# Nonparaxial phase error in multimode interference couplers

In the paraxial model, a multimode interference coupler forms $N$ copies of a narrow input spot at the length where its modes acquire, apart from a common phase, the phases $-\pi p^2/N$, with $p$ the mode number counted from one, provided that the copies neither overlap nor touch a wall. This guide derives the quadratic law, finds the next term, and follows that term into the quality of the image. Cover the text below each **Predict** prompt until you have an answer.

## 1. Premises and conventions

The derivation uses these premises.

1. The slab is reduced to two dimensions: $x$ across the coupler and $z$ along it. The field is a scalar $\Psi(x,z)$ with time factor $e^{-i\omega t}$, in a uniform effective index $n$.
2. The field vanishes at $x=0$ and $x=W$, where $W$ is the effective width, the same for every mode.
3. The vacuum wavelength is $\lambda$. There is no loss, and the excited modes are all forward propagating.

Write $K=\frac{2\pi n}{\lambda}$. The field obeys

$$\frac{\partial^2\Psi}{\partial x^2}+\frac{\partial^2\Psi}{\partial z^2}+K^2\Psi=0 .$$

**Predict:** which transverse functions satisfy the wall conditions, and what propagation constants follow?

They are sines with a whole number of half-waves across the width. Number the modes by $m$, starting from zero, and put $p=m+1$. Then

$$s_p(x)=\sin\frac{\pi p x}{W},\qquad q_p=\frac{\pi p}{W}.$$

Inserting $s_p(x)e^{i\beta_p z}$ into the wave equation gives $-q_p^2-\beta_p^2+K^2=0$. The forward root is

$$\beta_p=\sqrt{K^2-q_p^2},\qquad q_p<K .$$

An input $f(x)=\sum_p a_p s_p(x)$ therefore becomes

$$\Psi(x,z)=\sum_p a_p s_p(x)e^{i\beta_p z}.$$

## 2. Expanding the dispersion

Define the dimensionless quantity

$$u_p=\frac{q_p^2}{K^2}=\left(\frac{p\lambda}{2nW}\right)^2,\qquad 0<u_p<1 .$$

**Predict:** what are the signs of the second- and fourth-order terms of $\beta_p$ in $q_p$?

The binomial series gives $\sqrt{1-u}=1-\frac{u}{2}-\frac{1}{2}\left(\frac{u}{2}\right)^2-\dots$, so both are negative:

$$\beta_p=K-\frac{1}{2}\frac{q_p^2}{K}-\frac{1}{8}\frac{q_p^4}{K^3}-\dots$$

The first term gives all modes a common phase. The second is the paraxial term. The third is the quartic term whose effect we want.

## 3. The length of the N-fold image

Keep the first two terms for now. After a length $L$, the mode-dependent phase is $-\chi_p$, with

$$\chi_p=\frac{L}{2}\frac{q_p^2}{K}=\frac{\pi\lambda p^2L}{4nW^2}.$$

**Predict:** which length turns this into $\chi_p=\pi p^2/N$, for a positive integer $N$?

Equating the two expressions gives

$$L_N=\frac{4nW^2}{N\lambda}.$$

It remains to show that this phase law produces $N$ images. The factor $e^{-i\pi p^2/N}$ is unchanged when $p$ increases by twice $N$, because this adds $4\pi(p+N)$ to $\pi p^2/N$. With $P$ for this period, it therefore has a finite Fourier sum:

$$e^{-i\pi p^2/N}=\sum_{r=0}^{P-1}c_r e^{i\pi pr/N},\qquad
c_r=\frac{1}{P}\sum_{p=0}^{P-1}e^{-i\pi(p^2+pr)/N}.$$

Three properties of $c_r$ settle the matter.

- **Half of them vanish.** Shifting the summation index by $N$ multiplies each term by $(-1)^{N+r}$. The sum over a full period is unchanged by the shift, so $c_r=0$ when $N+r$ is odd.
- **The others have equal magnitude.** Shifting the index by 1 gives $c_r=e^{-i\pi(1+r)/N}c_{r+2}$, hence $|c_r|=|c_{r+2}|$. Parseval's theorem gives $\sum_r|c_r|^2=1$. There are $N$ coefficients with $N+r$ even, so each has magnitude $1/\sqrt N$.
- **They are symmetric.** Reversing the sign of the summation index gives $c_{-r}=c_r$, with $r$ taken modulo twice $N$.

**Predict:** what does the weighted sum of factors $e^{i\pi pr/N}$, applied to every mode, do to the field?

It produces shifted copies. By the symmetry of $c_r$, the sum $\sum_r c_r\sin(\pi pr/N)$ vanishes, and the sine addition formula gives

$$\sum_r c_re^{i\pi pr/N}\sin\frac{\pi px}{W}
=\sum_r c_r\sin\left[\frac{\pi p}{W}\left(x+\frac{rW}{N}\right)\right].$$

Multiply by $a_p$ and sum over $p$. With $f$ extended beyond the walls as an odd function whose period is twice $W$, the paraxial output is

$$\Psi_{\rm ideal}(x)=e^{iKL_N}\sum_r c_r\,f\left(x+\frac{rW}{N}\right).$$

A narrow input spot at $x_0$ has an odd partner at $-x_0$. The $N$ allowed shifts thus create two spots each in every period. Their positions are symmetric under $x\to-x$, so $N$ of them lie between the walls, provided that spots neither overlap nor touch a wall. Each has amplitude $1/\sqrt N$ relative to the input and carries $1/N$ of the integral of $|\Psi|^2$. This confirms $L_N$ as an N-fold image length.

For $N=4$, evaluating the coefficients gives

$$e^{-i\pi p^2/4}=\frac{1}{2}\left\{e^{-i\pi/4}\left[1-(-1)^p\right]+2\cos\frac{\pi p}{2}\right\}.$$

Since $s_p(W-x)=-(-1)^ps_p(x)$, the fourfold image is

$$\Psi_{\rm ideal}=\frac{e^{iKL_4}}{2}\left\{e^{-i\pi/4}\left[f(x)+f(W-x)\right]+f\left(x+\frac W2\right)+f\left(x-\frac W2\right)\right\}.$$

## 4. The quartic phase error

Now restore the third term of the dispersion. It multiplies mode $p$ by $e^{-i\varphi_p}$, where $\varphi_p$ is $L_N$ times the magnitude of that term.

**Predict:** the length contains $W^2$ and $q_p^4$ contains $W^{-4}$. Which power of $W$ survives?

The power is $W^{-2}$. Substituting each quantity,

$$\varphi_p=\frac{\pi^4p^4}{W^4}\left(\frac{\lambda}{4\pi n}\right)^3\frac{4nW^2}{N\lambda}.$$

Two factors of four remain in the denominator, one power of $\pi$ remains in the numerator, and the other powers combine to $\lambda^2/(n^2W^2)$. Labelling the phase by $m=p-1$,

$$\boxed{\varphi_m=\frac{\pi\lambda^2(m+1)^4}{N(4nW)^2}}$$

This is a magnitude. In the convention $e^{i\beta z-i\omega t}$, the added phase is $-\varphi_m$. Doubling $m+1$ at fixed $N$, $n$, $W$ and $\lambda$ multiplies it by the fourth power of two.

### What the higher terms add

The full nonparaxial phase can be found without truncating the series. Let $\sigma_p=\sqrt{1-u_p}$. The phase omitted by the paraxial law has magnitude

$$\Phi_p=KL_N\left(1-\frac{u_p}{2}-\sigma_p\right).$$

**Predict:** what happens when you replace $u_p$ by $1-\sigma_p^2$?

The bracket becomes a perfect square, $(1-\sigma_p)^2/2$. Since $1-\sigma_p=u_p/(1+\sigma_p)$,

$$\Phi_p=\frac{KL_Nu_p^2}{2(1+\sigma_p)^2}
=\varphi_p\,\frac{4}{(1+\sigma_p)^2}.$$

The last step uses $\varphi_p=\frac{KL_N}{2}\left(\frac{u_p}{2}\right)^2$. Because $0<\sigma_p<1$, the full error is larger than the quartic error, and their ratio tends to 1 as $u_p\to0$.

## 5. From phase error to image quality

Let $w_p$ be the fraction of $\int_0^W|\Psi|^2\,dx$ in mode $p$, so that $\sum_pw_p=1$. Define the image fidelity $F$ as the squared magnitude of the normalized overlap between the actual output and $\Psi_{\rm ideal}$.

**Predict:** which terms survive in the overlap integral?

The sine modes are orthogonal, so the cross terms between different modes vanish. In the quartic model,

$$F=\left|\sum_pw_pe^{-i\varphi_p}\right|^2
=\sum_{p,p'}w_pw_{p'}\cos(\varphi_p-\varphi_{p'}).$$

A phase common to all modes leaves $F$ unchanged. Differences between excited modes reduce $F$ below 1 unless they are all multiples of $2\pi$. Using $\cos t\ge1-t^2/2$,

$$F\ge1-\frac{1}{2}\sum_{p,p'}w_pw_{p'}(\varphi_p-\varphi_{p'})^2
=1-\operatorname{Var}(\varphi),$$

where the variance is taken with weights $w_p$.

### Can a different length repair the image?

Change the length to $(1+\eta)L_N$, with $\eta>-1$. Let $\psi_p=\chi_p+\varphi_p$ be the mode-dependent phase magnitude at $L_N$. At the new length it is $(1+\eta)\psi_p$, while the ideal image still requires $\chi_p$. Apart from a common phase, the error is

$$\theta_p=(1+\eta)\psi_p-\chi_p=\varphi_p+\eta\psi_p .$$

**Predict:** should the coupler be made longer or shorter?

The variance is quadratic in $\eta$:

$$\operatorname{Var}(\theta)=\operatorname{Var}(\varphi)+2\eta\operatorname{Cov}(\varphi,\psi)+\eta^2\operatorname{Var}(\psi).$$

Setting its derivative to zero gives

$$\eta_*=-\frac{\operatorname{Cov}(\varphi,\psi)}{\operatorname{Var}(\psi)},\qquad
\operatorname{Var}_{\min}=\operatorname{Var}(\varphi)-\frac{\operatorname{Cov}(\varphi,\psi)^2}{\operatorname{Var}(\psi)}.$$

Both $\varphi_p$ and $\psi_p$ increase with $p$. Their covariance is therefore positive when at least two modes are excited, and the variance is smallest for a shorter coupler.

For three or more excited modes, no length change brings the variance to zero. The error $\theta_p$ is a quadratic polynomial in $p^2$ with a nonzero coefficient of $p^4$. Such a polynomial can take the same value at no more than two positive values of $p$, so the variance stays above zero. The bound $F\ge1-\operatorname{Var}(\theta)$ holds at the new length too.

## 6. Illustration: a fourfold silicon coupler model

Take a model coupler of effective width 10 µm at a vacuum wavelength of 1550 nm. The effective slab index is an assumed 2.85. The ten lowest modes are excited, with assumed equal weights $w_p$. The results belong to this model.

The fourfold image length $L_4=nW^2/\lambda$ is 183.9 µm.

**Predict:** by what factor does the quartic phase of the highest excited mode exceed that of the lowest?

The factor is 10000. The boxed formula and the full expression give these magnitudes:

| Mode $m$ | Quartic phase (rad) | Full phase (rad) |
|---:|---:|---:|
| 0 | 1.45 × 10⁻⁴ | 1.45 × 10⁻⁴ |
| 3 | 0.0372 | 0.0374 |
| 6 | 0.349 | 0.355 |
| 9 | 1.45 | 1.51 |

For the highest excited mode the full phase is 1.039 times the quartic phase.

The quartic phases have a variance of 0.218 square radians, and the quartic-model fidelity at $L_4$ is 0.805. Minimizing the variance gives a length change of −1.74 percent, or −3.19 µm. The variance falls to 0.0159 square radians and the fidelity rises to 0.984.

The quartic-model fidelity nearly coincides with its lower bound $1-\operatorname{Var}(\theta)$ around the length of least variance, and rises above it on either side. Both are plotted against the length change for ten equally weighted modes, with $W$ = 10 µm, $\lambda$ = 1550 nm and $n$ = 2.85 held fixed. The nominal length $L_4$ lies on the long side of the peak, where shortening the coupler improves the image until the peak is passed.

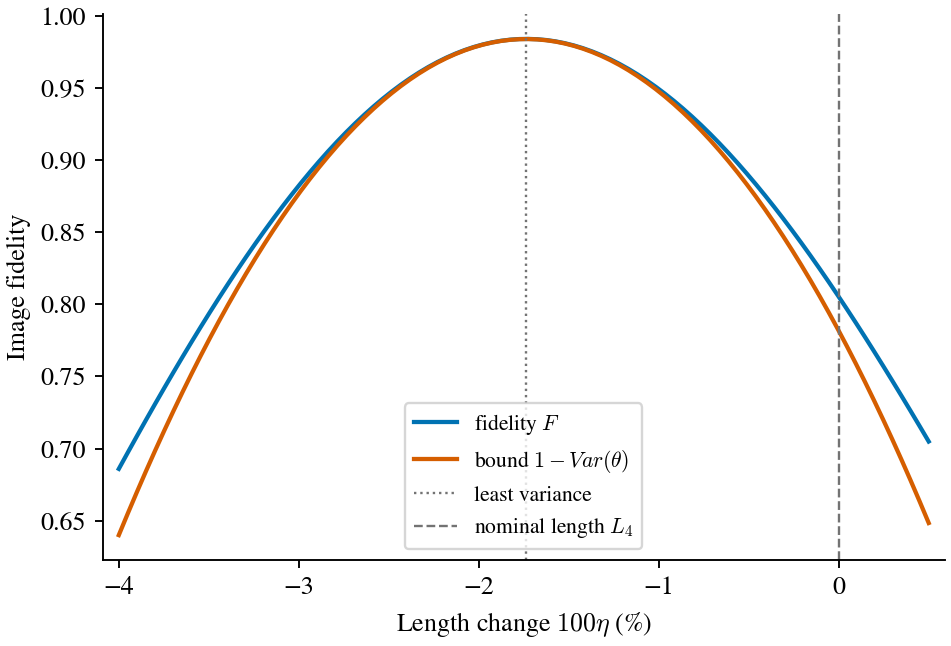

The quartic phase of the highest excited mode is thus **1.45 rad** at the nominal fourfold image length. In this model, shortening the coupler recovers part of the lost fidelity, and the remaining phase differences keep the fidelity below 1.